QUESTION

How thick must an evaporated Ti film be before no bare site is left on 1 cm² of SiO₂?

I am modelling a thin Ti barrier evaporated onto 1 cm² of SiO₂. In my model the atoms land at random and stay where they land. After one monolayer's worth of atoms, some sites therefore hold several atoms and others may hold none. A single site with no atom counts as a pinhole.

What mean thickness leaves the whole area free of pinholes with probability 0.99? I can see that a larger area offers more chances for a pinhole, but I can't see what this does to the required thickness.

ANSWER

For M sites and a required probability Y of having no pinhole, the mean number of monolayers is

m = ln[ M / ln(1/Y) ]  for large M at fixed Y.

M is proportional to the area, so the thickness grows with the logarithm of the area. The derivation follows, with the size of the error made by taking M large.

Premises and notation

(a) The oxide surface of area A is divided into M = σA equivalent sites, where σ is the number of sites per area.

(b) One monolayer means M deposited atoms, whether or not they cover every site. The dose m is the mean number of deposited atoms divided by M.

(c) At every dose m, the total number N of deposited atoms follows a Poisson distribution with mean mM. Each atom chooses one of the M sites with probability 1/M, independently of all other atoms.

(d) An atom stays in the column above the site it hits. It neither migrates nor leaves the surface again.

(e) A site with at least one atom is covered. A site with none is a pinhole. The yield Y, with 0 < Y < 1, is the probability that the area A contains no pinhole.

(f) Each atom adds the same volume Ω to the film. The mean thickness t is the mean film volume divided by the area:

t = mMΩ/A = mσΩ = ma,  with a = σΩ.

The length a is the mean thickness added by one monolayer.

Step 1: the sites fill independently

Let n₁, n₂, …, n_M be the numbers of atoms on the sites, with sum N. Their joint probability is a product of three factors:

P(n₁, …, n_M) = [e^(−mM) (mM)^N / N!] · [N! / (n₁! n₂! ⋯ n_M!)] · M^(−N).

The first factor is the Poisson probability of N atoms. The second counts the ways to distribute N labelled atoms so that these occupation numbers result. The third is the probability of each such way.

The factors N! cancel, and (mM)^N · M^(−N) = m^N. Since N is the sum of the n_i, the power m^N is the product of all m^(n_i). Likewise e^(−mM) is the product of M factors e^(−m). Hence

P(n₁, …, n_M) = product over i of [e^(−m) m^(n_i) / n_i!].

The joint probability factorises, so the occupation numbers are independent, and each is Poisson distributed with mean m. Setting n_i = 0 gives the probability that a given site is bare:

p = e^(−m).  (1)

Step 2: the yield at a given dose

A given site is covered with probability 1 − p. By independence, all M sites are covered with probability

Y(m) = (1 − e^(−m))^M.  (2)

The number B of bare sites is binomially distributed, with mean M e^(−m). The film is free of pinholes when B = 0.

Step 3: solving for the dose

Take the M-th root of (2), isolate the exponential and take the logarithm:

e^(−m) = 1 − Y^(1/M)

m = −ln[1 − Y^(1/M)].  (3)

Y(m) rises steadily from 0 towards 1 as m grows, so (3) is the single solution. Any smaller dose gives a lower yield. This makes (3) the minimum dose for the required Y.

Step 4: the limit of many sites

Define L = ln(1/Y), which is positive, and x = L/M. Then Y^(1/M) = e^(−x), and (3) becomes

m = −ln(1 − e^(−x)).

Two inequalities enclose this expression.

Lower bound on m: the integral of e^(−s) from s = 0 to s = x equals 1 − e^(−x). The integrand is below 1 for s > 0, so 1 − e^(−x) < x. Therefore m > −ln x.

Upper bound on m: factor out e^(−x/2) to obtain

1 − e^(−x) = e^(−x/2) · 2 sinh(x/2).

The power series of 2 sinh(x/2) starts with x, and all its further terms are positive for x > 0. Hence 2 sinh(x/2) > x, so 1 − e^(−x) > x e^(−x/2). Therefore m < −ln x + x/2.

Together, with x = L/M,

ln(M/L) < m < ln(M/L) + L/(2M).  (4)

At fixed Y the gap between the bounds vanishes as M grows, which leaves

m = ln(M/L) = ln[ M / ln(1/Y) ].  (5)

Read backwards, (5) says M e^(−m) = L. The mean number of bare sites must be brought down to ln(1/Y), whatever the area.

Step 5: thickness and area

With t = ma and M = σA, the minimum mean thickness is

t = a ln[ σA / ln(1/Y) ].  (6)

Multiply the area by a factor q at fixed Y, σ and a. The logarithm gains ln q, so

t(qA) − t(A) = a ln q.  (7)

This answers the second part of the question. A larger area has proportionally more sites that could stay bare, but each added monolayer divides the bare probability of every site by e. An area larger by a factor e therefore costs one extra monolayer.

Step 6: why the average closing dose is too small a target

Follow one sample while the dose rises, and let m* be the dose at which its last bare site is covered. Further atoms never uncover a site, so m* ≤ m means that the film is closed at dose m. Equation (2) is thus the cumulative distribution of m*. The mean of a positive random variable is the integral of one minus its cumulative distribution:

⟨m*⟩ = ∫ from 0 to ∞ of [1 − (1 − e^(−m))^M] dm.

Substitute s = 1 − e^(−m), for which dm = ds/(1 − s):

⟨m*⟩ = ∫ from 0 to 1 of (1 − s^M)/(1 − s) ds.

The integrand is the finite geometric sum 1 + s + … + s^(M−1). Integrating term by term gives

⟨m*⟩ = 1 + 1/2 + 1/3 + … + 1/M.

For large M this sum approaches ln M + γ, where γ is Euler's constant. At that dose the mean number of bare sites tends to e^(−γ). Since (1 − u/M)^M tends to e^(−u), the yield tends to exp(−e^(−γ)) = 0.570. A film stopped at the average closing dose therefore reaches this yield and no more in the limit of many sites. Equation (5) adds the margin that a higher Y requires.

Step 7: what if the number of atoms is fixed?

Premise (c) lets N fluctuate. Suppose instead that exactly N atoms are deposited, with m = N/M, and let Q(N) be the probability that they cover all sites. The sites are then no longer independent, because an atom on one site is missing from the others. The result (5) nevertheless survives for large M, as the following comparison shows.

Q(N) cannot decrease with N, since an added atom uncovers nothing. Choose δ with 0 < δ < m and consider Poisson deposits with mean doses m − δ and m + δ. Let K be their fluctuating number of atoms. The yield Y(m ± δ) is the average of Q(K) over K.

At dose m − δ, the values K ≤ N contribute at most Q(N), and the values K > N contribute at most their own probability. At dose m + δ, the values K ≥ N contribute at least Q(N) times their probability. This gives

Y(m − δ) ≤ Q(N) + P(K > N),

Y(m + δ) ≥ Q(N) − P(K < N).

In both cases K must deviate from its mean by more than δM. The variance of a Poisson variable equals its mean, here at most (m + δ)M. Chebyshev's inequality bounds both probabilities by

ε = (m + δ)M/(δM)² = (m + δ)/(δ²M).

It remains to compare Y(m ± δ) with Y(m). Differentiating (2) gives

dY/dm = M e^(−m) (1 − e^(−m))^(M−1).

This is the binomial probability of exactly one bare site, so it cannot exceed 1. A shift of the dose by δ therefore changes Y by at most δ. Collecting the pieces,

|Q(N) − Y(m)| ≤ δ + (m + δ)/(δ²M).  (8)

Choose δ = M^(−1/4). The right-hand side becomes M^(−1/4) + (m + δ)/√M. With m growing as ln M, both terms vanish for large M. A fixed number of atoms thus leads to the same limiting yield, and (5) holds for it too.

Numerical illustration: Ti on 1 cm² of SiO₂

The material enters through σ and a alone. I assume σ = 10¹⁵ cm⁻² for the site density and a = 0.25 nm for the thickness added by one monolayer. The thicknesses below belong to this model system, because they rest on these two assumed values.

Number of sites: M = σA = 1.00 × 10¹⁵.

Allowed mean number of bare sites for Y = 0.99: L = ln(1/Y) = 0.0101.

Required dose, from (5): m = ln(M/L) = 39.1 monolayers.

Minimum mean thickness, from (6): t = ma = 9.78 nm.

By (4), the large-M formula underestimates the dose by less than L/(2M) = 5.0 × 10⁻¹⁸ monolayers. If the number of atoms is fixed at mM, rounded up to an integer, the bound (8) with δ = M^(−1/4) limits the change in yield to 1.8 × 10⁻⁴. That is less than a tenth of the allowed failure probability 1 − Y.

Now halve the thickness to 4.89 nm. The bare probability becomes e^(−m/2) = √(L/M), so the mean number of bare sites rises from L to √(ML) = 3.17 × 10⁶. Enlarging the area instead by a factor of 100, at the original yield, adds a ln q = 1.15 nm by (7). The minimum mean thickness then becomes 10.9 nm.

How does the required thickness change when the area grows over many powers of ten? The plot shows the minimum mean thickness t from (6) against the area A for three yields Y, with σ = 10¹⁵ cm⁻² and a = 0.25 nm held fixed. On the logarithmic area axis the lines are straight and parallel: each tenfold enlargement of the area adds the same 0.576 nm, whichever yield is required.

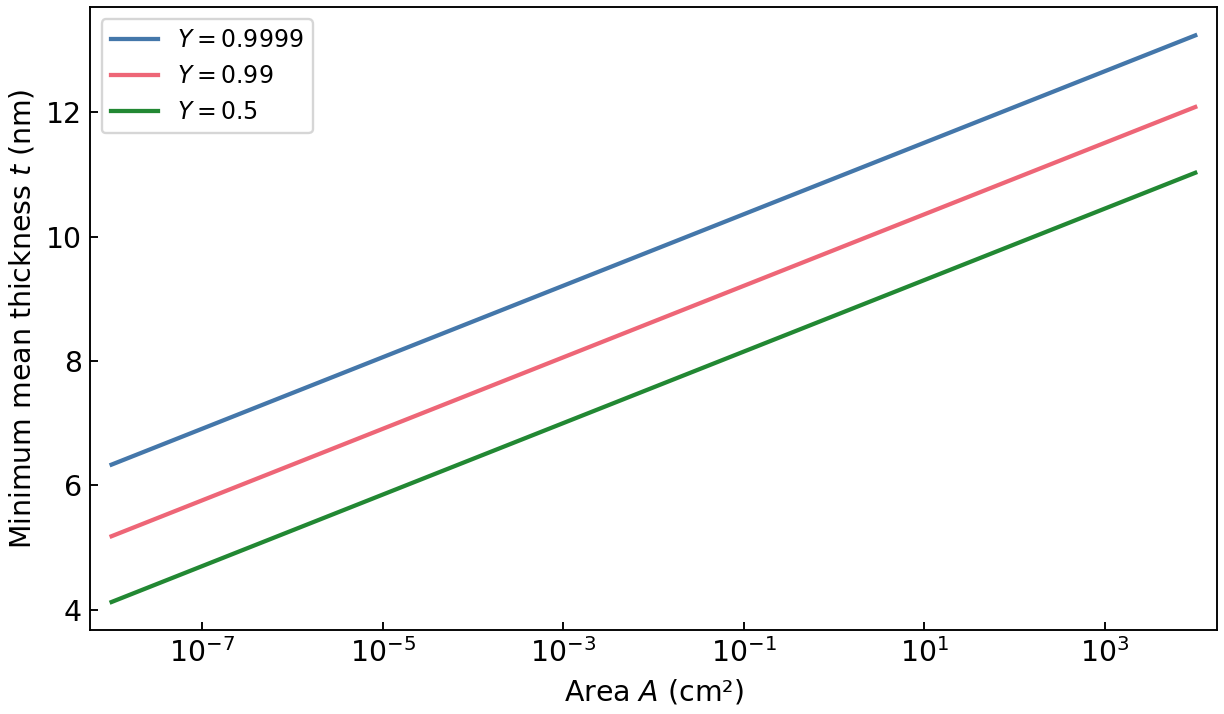

